\section*{Bloch to Néel transition under interfacial DMI}

\textbf{Model.} A straight wall has normal $x$ and magnetization direction $(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ \cos\theta)$, where $\theta$ rises from $0$ to $\pi$ and $\sin\theta=\operatorname{sech}(x/\Delta)$. The width $\Delta$ is held fixed. Bloch means $\phi=\pm\pi/2$; Néel means $\phi=0$ or $\pi$. With DMI energy density $-D\cos\phi\,\theta'$ and in-plane demagnetizing density $K_D\sin^2\theta\cos^2\phi$, $K_D>0$, the energy per wall area is
\begin{equation}
\sigma=\sigma_0+2\Delta K_D\cos^2\phi-\pi D\cos\phi .
\end{equation}

\section*{One group sets the angle}

$D$ (J/m$^2$), $K_D$ (J/m$^3$) and $\Delta$ (m) form one dimensionless group, taken as $d=\pi D/(4\Delta K_D)$. Since $\sigma$ is a convex quadratic in $\cos\phi$,
\begin{equation}
\cos\phi=d\quad(|d|<1),\qquad \cos\phi=\operatorname{sgn}d\quad(|d|\ge1).
\end{equation}
The crossover is $|D|=4\Delta K_D/\pi$. For $d>0$, on the branch $\phi\ge0$:
\begin{itemize}
\item Small $d$: $\phi=\pi/2-d-d^3/6-\dots$
\item Just below threshold, $\delta=1-d$: $\phi=\sqrt{2\delta}\,(1+\delta/12+\dots)$.
\item Above threshold: $\phi=0$ and $\sigma-\sigma_0=-\pi D+2\Delta K_D$.
\end{itemize}
The stiffness $\partial^2\sigma/\partial\phi^2$ is $4\Delta K_D(1-d^2)$ below threshold and $4\Delta K_D(d-1)$ above, so it vanishes at the transition.

\section*{Film thickness}

Let the magnetization $M$ be uniform through the total thickness $t$, and let $D=D_s/t$ with constant $D_s>0$. Averaging the volume-charge interaction $\tfrac{k}{2}e^{-k|z-z'|}$ over the film gives the factor $1-(1-e^{-kt})/(kt)$. The wall's Fourier transform is $\pi\Delta\operatorname{sech}(\pi k\Delta/2)$, so with $u=\pi k\Delta/2$ and $a=2t/(\pi\Delta)$
\begin{equation}
K_D=\frac{\mu_0M^2}{2}\int_0^\infty\operatorname{sech}^2u\left[1-\frac{1-e^{-au}}{au}\right]du .
\end{equation}
Expanding the bracket for small $a$, and integrating by parts for large $a$, gives
\begin{equation}
\frac{2K_D}{\mu_0M^2}=
\begin{cases}
\dfrac{\ln2}{\pi}\dfrac{t}{\Delta}-\dfrac{t^2}{18\Delta^2}+\dots & t\ll\Delta\\[2ex]
1-\dfrac{\ln a+C}{a}+\dots & t\gg\Delta
\end{cases}
\end{equation}
where $C=\gamma_E+2\int_0^\infty\operatorname{sech}^2u\,\tanh u\,\ln u\,du$ = 0.368.

The leading terms meet at $t_x=\pi\Delta/\ln2$. Hence $d\propto t^{-2}$ in thin films and $d\propto t^{-1}$ in thick ones. Setting $d=1$ gives the threshold thickness $t_N$, below which the wall is Néel:
\begin{align}
t_N&\simeq t_*\left(1+\frac{\pi t_*}{36\ln2\,\Delta}\right), & t_*&=\pi\sqrt{\frac{D_s}{2\ln2\,\mu_0M^2}}\ll\Delta,\\
t_N&\simeq t_\infty+\frac{\pi\Delta}{2}\left(\ln\frac{2t_\infty}{\pi\Delta}+C\right), & t_\infty&=\frac{\pi D_s}{2\mu_0M^2\Delta}\gg\Delta .
\end{align}
Thus $t_N$ scales as $D_s^{1/2}M^{-1}$ for weak DMI and as $D_sM^{-2}\Delta^{-1}$ for strong DMI.

\section*{Numbers: model Co/Ni multilayer on Cu(001)}

Assumed parameters, held constant as nickel is added: $M$ = 8 × 10⁵ A/m, $D_s$ = 2 × 10⁻¹³ J/m, $\Delta$ = 8 nm. The total cobalt thickness is 0.4 nm.

The thin-film formula gives $t_*$ = 1.33 nm and $t_N$ = 1.36 nm, hence a threshold at 0.958 nm of nickel in total. The other crossover is $t_x$ = 36.3 nm. With the full integral for $K_D$:

\begin{tabular}{lll}
Total Ni (nm) & $d$ & $|\phi|$ (degrees)\\
\hline
0.5 & 2.25 & 0 (Néel)\\
1.5 & 0.520 & 58.7\\
3 & 0.169 & 80.2
\end{tabular}

In this model, adding nickel turns the wall from Néel towards Bloch, because $D$ falls while $K_D$ grows.

The plot below shows $|\phi|$ against the total nickel thickness, computed with the full integral for $K_D$ at fixed $M$ = 8 × 10⁵ A/m, $D_s$ = 2 × 10⁻¹³ J/m, $\Delta$ = 8 nm and a total cobalt thickness of 0.4 nm. The wall stays Néel up to the threshold at 0.958 nm of nickel; beyond it the angle rises steeply at first, then ever more slowly towards the Bloch value.

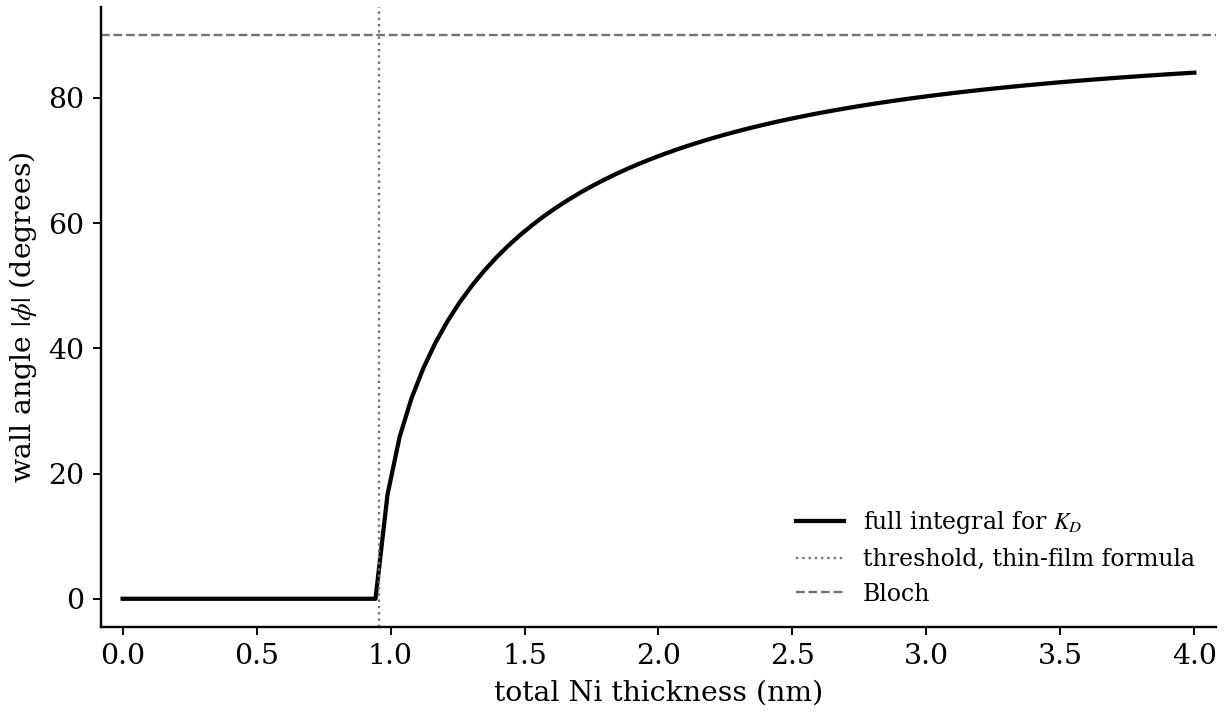

